# The one-centre multipole expansion: radius of convergence and truncation bound

### 1. On what is assumed

Finitely many point charges $q_i\neq0$ sit at fixed, distinct positions $\mathbf r_i$ in vacuum. Positions are measured from one chosen point, the expansion centre. The units are SI, with $k=1/(4\pi\varepsilon_0)$, and the potential vanishes at infinity. At a field point $\mathbf R$ that does not coincide with a charge, Coulomb's law and superposition give

$$\phi(\mathbf R)=k\sum_i\frac{q_i}{|\mathbf R-\mathbf r_i|}.\tag{1}$$

Write $R>0$ and $r_i$ for the lengths of the vectors, a hat for a unit vector, and $\gamma_i\in[0,\pi]$ for the angle between $\mathbf R$ and $\mathbf r_i$. A charge at the centre may be given any direction, with the convention $0^0=1$. Two quantities will enter the bound:

$$a=\max_i r_i>0,\qquad A=\sum_i|q_i|.\tag{2}$$

The radius $a$ belongs to the charges and the centre together, since moving the centre changes the $r_i$. The sum $A$ adds magnitudes, so it is positive for a neutral molecule too. The sphere of radius $a$ about the centre will be called the enclosing sphere, and the charges on it the outermost charges.

### 2. On "expand the inverse distance"

Take one charge and drop its index. With $u=r/R$, the law of cosines gives $|\mathbf R-\mathbf r|^2=R^2(1-2u\cos\gamma+u^2)$. The range of the expansion in $u$ follows from the factorisation

$$1-2u\cos\gamma+u^2=(1-ue^{i\gamma})(1-ue^{-i\gamma}),$$

which shows that both zeros have modulus 1, whatever the angle. For complex $u$ with $|u|<1$, define with principal square roots

$$G(u,\gamma)=(1-ue^{i\gamma})^{-1/2}\,(1-ue^{-i\gamma})^{-1/2}.\tag{3}$$

For real $0\le u<1$ the two factors are complex conjugates. Their product is then positive, and $1/|\mathbf R-\mathbf r|=G(r/R,\gamma)/R$.

Each factor has the binomial series

$$(1-w)^{-1/2}=\sum_{n=0}^\infty c_nw^n,\qquad c_n=\frac1{4^n}\binom{2n}{n}>0,\tag{4}$$

which converges absolutely for $|w|<1$. Here $|w|=|u|$ in both factors. By Cauchy's product theorem, two absolutely convergent series may be multiplied and their terms collected by powers. For $|u|<1$ this gives

$$G(u,\gamma)=\sum_{l=0}^\infty u^lP_l(\cos\gamma),\qquad P_l(\cos\gamma)=\sum_{m=0}^l c_mc_{l-m}\,e^{i(2m-l)\gamma}.\tag{5}$$

The first equation is the generating function that defines the Legendre polynomials $P_l$. The second is an explicit formula for them.

### 3. On the inequality $|P_l|\le1$

At $\gamma=0$, definition (3) reduces to $1/(1-u)$, whose Taylor coefficients all equal 1. Comparison with (5) gives $\sum_m c_mc_{l-m}=1$. The products $c_mc_{l-m}$ are thus positive weights with unit sum, and $P_l(\cos\gamma)$ is a weighted mean of complex numbers of modulus 1. The triangle inequality gives

$$|P_l(\cos\gamma)|\le1.\tag{6}$$

Two more properties come from the same function. The identity $G(-u,\gamma)=G(u,\pi-\gamma)$ gives the parity rule $P_l(-\cos\gamma)=(-1)^lP_l(\cos\gamma)$. At $\gamma=\pi/2$ one has $G=(1+u^2)^{-1/2}$, which is (4) with $w=-u^2$. The values along and across an axis are therefore

$$P_l(1)=1,\qquad P_{2n}(0)=(-1)^nc_n,\qquad P_{2n+1}(0)=0.\tag{7}$$

### 4. On where the moments come in

If $R>a$, every ratio $r_i/R$ is below 1, so (5) applies to every charge. Finitely many convergent series may be added term by term, and (1) becomes

$$\phi=\sum_{l=0}^\infty T_l,\qquad T_l=\frac{k}{R^{l+1}}\sum_iq_ir_i^{\,l}P_l(\cos\gamma_i).\tag{8}$$

The index $l$ is the rank. Let $Y_{lm}$ be the orthonormal spherical harmonics and $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$. The addition theorem, $P_l(\cos\gamma_i)=\sum_{m=-l}^lC_{lm}(\hat{\mathbf r}_i)\,C_{lm}^*(\hat{\mathbf R})$, separates the molecule from the field point:

$$T_l=\frac{k}{R^{l+1}}\sum_{m=-l}^lQ_{lm}\,C_{lm}^*(\hat{\mathbf R}),\qquad Q_{lm}=\sum_iq_ir_i^{\,l}\,C_{lm}(\hat{\mathbf r}_i).\tag{9}$$

The multipole moments $Q_{lm}$ are finite sums that do not contain $R$. Each $T_l$ can therefore be evaluated at any $R>0$, inside the enclosing sphere as well as outside. The condition $R>a$ was used in equating the sum of these terms to $\phi$, and the interior needs a separate argument, given in comment 7.

### 5. On "converges absolutely", and the size of the tail

Three estimates are applied to $T_l$ in (8): the triangle inequality for the sum over charges, inequality (6) for the angles, and $r_i\le a$ for the radii. Together they give

$$|T_l|\le\frac{kA}{R}\left(\frac aR\right)^l.\tag{10}$$

For $R>a$ the right side is a term of a convergent geometric series with sum $kA/(R-a)$. By the comparison test, the multipole series converges absolutely.

The same holds when the ranks are split into their components $m$. The addition theorem at zero angle gives $\sum_m|C_{lm}|^2=1$, so the Cauchy–Schwarz inequality gives $\sum_m|C_{lm}(\hat{\mathbf r}_i)|\,|C_{lm}(\hat{\mathbf R})|\le1$. The moduli of the $2l+1$ terms in (9) therefore add up to no more than the right side of (10). The double series in $l$ and $m$ may be summed in any order.

Truncation after rank $L$ means keeping $\phi_L=\sum_{l=0}^LT_l$, with error $\Delta_L=\phi-\phi_L$. The first omitted rank is $L+1$. Summing (10) from there,

$$|\Delta_L|\le\frac{kA}{R}\sum_{l=L+1}^\infty\left(\frac aR\right)^l=\frac{kA}{R}\,\frac{(a/R)^{L+1}}{1-a/R}.$$

Since $R(1-a/R)=R-a$, the truncation bound is

$$\boxed{\;|\phi-\phi_L|\le B_L=\frac{A}{4\pi\varepsilon_0\,(R-a)}\left(\frac aR\right)^{L+1},\qquad R>a.\;}\tag{11}$$

The bound contains no angle and decreases with $R$. Convergence is therefore uniform in every region $R\ge R_0$ with $R_0>a$.

No smaller bound can be written in terms of $A$, $a$, $R$ and $L$ alone. To see this, put a single positive charge $A$ at distance $a$ from the centre, on the ray towards the field point. Then $\gamma=0$, each of the three estimates is an equality, all terms are positive, and $\Delta_L=B_L$.

### 6. On "accuracy $\epsilon$": measured against what?

A dimensionless accuracy needs a reference potential. The one that (11) supplies is

$$\phi_{\rm ref}=\frac{kA}{R-a},$$

which by (10) is also an upper bound on $|\phi|$. For $0<\epsilon<1$, the demand $B_L\le\epsilon\,\phi_{\rm ref}$ reads $(a/R)^{L+1}\le\epsilon$. Taking logarithms gives $(L+1)\ln(R/a)\ge\ln(1/\epsilon)$, and $\ln(R/a)$ is positive. The smallest rank that meets the demand is

$$L_*=\left\lceil\frac{\ln(1/\epsilon)}{\ln(R/a)}\right\rceil-1,\tag{12}$$

where $\lceil\cdot\rceil$ rounds up to an integer. Thus $L_*$ differs from $\ln(1/\epsilon)/\ln(R/a)$ by at most 1. It is a sufficient rank: a particular set of charges may reach the same accuracy earlier, because (11) is an inequality.

An absolute tolerance $\delta<\phi_{\rm ref}$ corresponds to $\epsilon=\delta/\phi_{\rm ref}$. A tolerance $\eta$ relative to the potential itself corresponds to $\epsilon=\eta\,|\phi|/\phi_{\rm ref}$, which is at most $\eta$. Cancellation between positive and negative charges lowers $|\phi|/\phi_{\rm ref}$ and so raises the rank needed to guarantee a given $\eta$. At a zero of $\phi$, (11) guarantees no relative accuracy at any finite rank.

The inequality $\ln(R/a)\le(R-a)/a$, inserted in (12), gives

$$L_*+1\ge\frac{a}{R-a}\,\ln\frac1\epsilon.$$

At fixed $\epsilon$, the guaranteed rank therefore grows without limit as the field point approaches the enclosing sphere.

### 7. On "diverges inside": a condition is needed

The divergence of the geometric series in (10) proves nothing about the smaller terms $T_l$, and a counterexample shows that these can have a convergent sum. Place $+q$ and $-q$ at $z=+a$ and $z=-a$ on the $z$ axis, and take the field point in the plane $z=0$. Both charges have the same radius and the same angle, so every $T_l$ vanishes. The series converges to the correct value, zero, for every $R>0$.

To exclude such cancellations, fix the direction $\hat{\mathbf R}$ and sort the outermost charges into groups of equal angle $\gamma_i$.

**Condition D.** At least one group has a nonzero total charge.

**Claim.** Under condition D, the terms $T_l$ are unbounded for every $R<a$, so the series diverges.

For the proof, regard the series as a power series in $t=1/R$:

$$F(t)=\sum_{l=0}^\infty b_lt^l,\qquad b_l=\sum_iq_ir_i^{\,l}P_l(\cos\gamma_i),\qquad T_l=\frac kR\,\frac{b_l}{R^l}.\tag{13}$$

Now let $t$ be complex. For $|t|<1/a$, equation (5) gives $F(t)=\sum_iq_i\,G(r_it,\gamma_i)$.

*First step: $F$ is unbounded in this disc.* Let the group in condition D have angle $\gamma_*$ and total charge $q_*$. Approach the edge of the disc along $t=se^{i\gamma_*}/a$, with real $s$ rising towards 1. By (3), the group contributes

$$q_*\,(1-se^{2i\gamma_*})^{-1/2}\,(1-s)^{-1/2}.$$

Since $|1-se^{2i\gamma_*}|\le2$, its modulus is at least $|q_*|/\sqrt{2(1-s)}$, which grows without limit.

For any other charge, the two brackets in (3) are $1-s(r_i/a)\,e^{i(\gamma_*\pm\gamma_i)}$. For one of them to vanish at $s=1$, the charge must have $r_i=a$, and $\gamma_*\pm\gamma_i$ must be a multiple of $2\pi$. With both angles in $[0,\pi]$ this forces $\gamma_i=\gamma_*$, which would put the charge in the group. The other contributions therefore stay bounded and cannot cancel the growth.

*Second step: bounded terms would make $F$ bounded.* Suppose the $T_l$ were bounded at some $R<a$. Then $|b_l|\le KR^l$ for some constant $K$, and throughout the disc

$$|F(t)|\le K\sum_{l=0}^\infty\left(\frac Ra\right)^l=\frac{K}{1-R/a}.$$

This contradicts the first step. The terms are therefore unbounded, and a series whose terms do not tend to zero diverges.

Under condition D the power series in $1/R$ thus has radius of convergence $1/a$. The singularity that sets this radius lies at a complex value of $t$ unless $\gamma_*$ is 0 or $\pi$. The series can therefore diverge along a ray that meets no charge and on which $\phi$ is smooth.

If condition D fails, every group contains at least two charges. Two outermost charges share an angle when $\hat{\mathbf R}\cdot(\mathbf r_i-\mathbf r_j)=0$, which defines a great circle of directions. Hence **for $R<a$ the series diverges in every direction, with the possible exception of directions on finitely many great circles.** If all outermost charges have the same sign, no group can sum to zero and there is no exception.

### 8. On end-on versus side-on

Take a symmetric rod along the $z$ axis, with the expansion centre at its midpoint. Pair $j$ consists of equal charges $q_j$ at $+z_j$ and $-z_j$, where $0<z_1<\dots<z_p=a$. The two outermost charges are equal, so condition D holds in every direction.

Let $\theta$ be the polar angle of the field point and $x_j=z_j/R$. By the parity rule, the odd ranks cancel within each pair, and (8) leaves

$$T_{2m}=\frac{2k}{R}\,P_{2m}(\cos\theta)\sum_jq_jx_j^{2m}.\tag{14}$$

Truncation after an even rank $L$ keeps $n=L/2+1$ of these terms. The errors follow from the finite geometric sum, valid for every $w\ne1$:

$$\frac1{1-w}-\sum_{m=0}^{n-1}w^m=\frac{w^n}{1-w}.\tag{15}$$

**End-on** ($\theta=0$, $R>a$). Pair $j$ has the potential

$$\frac{kq_j}{R-z_j}+\frac{kq_j}{R+z_j}=\frac{2kq_j}{R}\,\frac1{1-x_j^2}.$$

With $P_{2m}(1)=1$ in (14) and $w=x_j^2$ in (15),

$$\Delta_L^{\parallel}=\frac{2k}{R}\sum_j\frac{q_j\,x_j^{2n}}{1-x_j^2}.\tag{16}$$

**Side-on** ($\theta=\pi/2$). Pair $j$ has the potential $(2kq_j/R)(1+x_j^2)^{-1/2}$. Two integrals bring this case to the form (15):

$$\frac2\pi\int_0^{\pi/2}\sin^{2m}\tau\,d\tau=c_m,\qquad\frac2\pi\int_0^{\pi/2}\frac{d\tau}{1+x^2\sin^2\tau}=\frac1{\sqrt{1+x^2}}.$$

The first is Wallis's integral. In the second, the substitution $v=\tan\tau$ turns the integral into $\int_0^\infty dv/[1+(1+x^2)v^2]$, an arctangent. Put $w=-x_j^2\sin^2\tau$ in (15) and average over $\tau$. The first term becomes $(1+x_j^2)^{-1/2}$, and by (7) each $w^m$ becomes $P_{2m}(0)\,x_j^{2m}$. Therefore

$$\Delta_L^{\perp}=(-1)^n\,\frac{2k}{R}\sum_jq_j\,x_j^{2n}J_n(x_j),\qquad J_n(x)=\frac2\pi\int_0^{\pi/2}\frac{\sin^{2n}\tau\,d\tau}{1+x^2\sin^2\tau}.\tag{17}$$

No infinite series was summed here, so (17) holds for every $R>0$.

The size of $J_n$ is fixed by the inequalities

$$\frac{c_n}{1+x^2}\le J_n(x)\le c_n,\qquad\frac1{2n+1}\le c_n\le\frac1{\sqrt{2n+1}}.\tag{18}$$

The first pair holds because the denominator of the integrand lies between 1 and $1+x^2$. The lower bound on $c_n$ holds because $\binom{2n}{n}$ is the largest of $2n+1$ binomial coefficients that add up to $4^n$. The upper bound follows from $(2n+1)\,c_n^2=\prod_{m=1}^n(1-1/4m^2)\le1$, where $1/4m^2$ stands for $1/(2m)^2$.

In both (16) and (17), the contribution of an inner pair relative to the outermost pair is at most a constant times $(z_j/a)^{2n}$. The outermost pair thus controls the error at high rank, with three consequences.

- For $R>a$, $|\Delta_L|^{1/L}$ tends to $a/R$ in both directions, so the geometric rate in (11) is the true rate. For each pair, the side-on error is smaller in magnitude than the end-on error by the factor $(1-x_j^2)J_n(x_j)$, which is at most $1/\sqrt{2n+1}$.
- For $R=a$, the end-on point lies on a charge. The side-on series still converges, because $J_n(1)\le c_n\to0$.
- For $R<a$, the side-on error eventually alternates in sign and grows at least as fast as a constant times $(a/R)^{2n}/(2n+1)$.

Now compare two field points at the same clearance $d$ from the nearest point of the rod. The end-on point has $R=a+d$ and lies outside the enclosing sphere for every $d>0$. The side-on point has $R=d$ and lies inside it whenever $d<a$. At such a clearance, the same moments give a convergent series end-on and a divergent one side-on.

### 9. A numerical illustration: a diacetylene-like rod

Let a rigid rod of six point charges stand for a diacetylene molecule, H–C≡C–C≡C–H, in a hydrocarbon process gas. The positions and charges below are assumed parameters, and all results are those of this model. The symbol $e$ denotes the elementary charge.

| Pair | Assumed $z_j$ (Å) | Assumed $q_j/e$ |
|---|---|---|
| inner C | 0.7 | 0.05 |
| outer C | 1.9 | −0.30 |
| H | 3.0 | 0.25 |

The rod is neutral, with $a$ = 3.0 Å and $A/e$ = 1.20. Choose a clearance $d$ = 2.5 Å and a tolerance $\delta$ = 1 mV. Three field points separate the effect of direction from that of distance:

- End-on at $R_1=a+d$ = 5.50 Å, where (1) gives $\phi$ = 346 mV.
- Side-on at the same distance $R_1$, where $\phi$ = −75.8 mV.
- Side-on at the same clearance, $R=d$, where $\phi$ = −353 mV.

At $R_1$ the ratio $a/R_1$ is 0.545 and $\phi_{\rm ref}$ is 6.91 V. The tolerance corresponds to $\epsilon$ = 1.45 × 10⁻⁴, whereas relative to the potential itself it is 0.0029 end-on and 0.013 side-on. The quotient of logarithms in (12) is 14.6, so $L_*$ = 14 guarantees the tolerance in every direction. The table lists the bound (11) and the signed errors (16) and (17).

| $L$ | $B_L$ at $R_1$ (mV) | $\Delta_L^\parallel$ at $R_1$ (mV) | $\Delta_L^\perp$ at $R_1$ (mV) | $\Delta_L^\perp$ at $R=d$ (V) |
|---|---|---|---|---|
| 2 | 1120 | 140 | 27.3 | 0.745 |
| 4 | 334 | 46.0 | −7.80 | −1.06 |
| 6 | 99.3 | 14.2 | 2.14 | 1.42 |
| 8 | 29.5 | 4.30 | −0.582 | −1.87 |
| 10 | 8.79 | 1.29 | 0.160 | 2.47 |
| 12 | 2.61 | 0.384 | −0.0442 | −3.29 |
| 14 | 0.778 | 0.114 | 0.0123 | 4.43 |

At $R_1$, both errors lie below the bound in every row, and the side-on error is the smaller in magnitude. The end-on error falls below the tolerance between ranks 10 and 12, the side-on error between ranks 6 and 8.

At $R=d$ the ratio $a/R$ is 1.20, which exceeds 1, and the last column is in volts. The error after the quadrupole term, $L=2$, is already larger in magnitude than the potential, and it grows from each row to the next.

The distance $R$ of the side-on point is varied in the figure, which shows the magnitude of the error (17) for $L=2$, 6, 10 and 14, together with $|\phi|$, for the same rod with $a$ = 3.0 Å. Outside the enclosing sphere a higher rank gives a smaller error, and the error curves cross only a little inside it, since the side-on series still converges at $R=a$. Further in, their order is reversed and a higher rank gives a larger error.

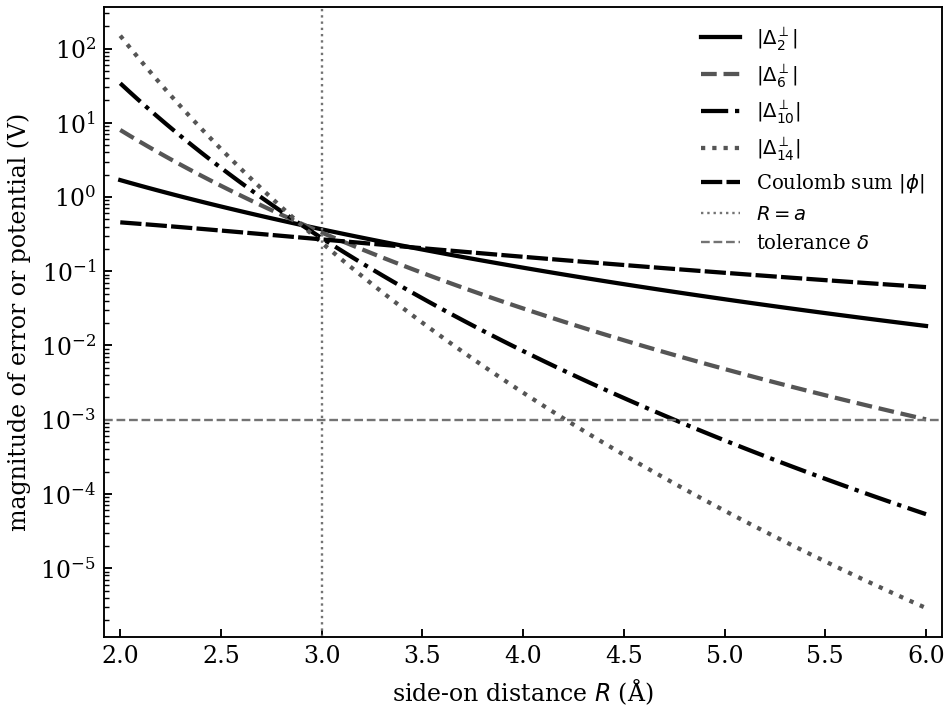

This divergence is removed by giving each half of the rod its own centre, midway between its inner carbon and its hydrogen. The two centres lie at $z=\pm z_c$, with $z_c=(z_1+z_3)/2$ = 1.85 Å. Each half has the enclosing radius $a'=(z_3-z_1)/2$ = 1.15 Å. The side-on point is at the distance $R'=\sqrt{d^2+z_c^2}$ = 3.11 Å from either centre, outside both spheres.

Each half carries $A/2$, so the two bounds add up to (11) with $a'$ and $R'$ in place of $a$ and $R$. Equation (12) then gives the rank 9 for the same tolerance. At that rank the bound is 0.421 mV, and the two truncated series together miss the Coulomb sum by 0.027 mV, at a point where the one-centre series diverges.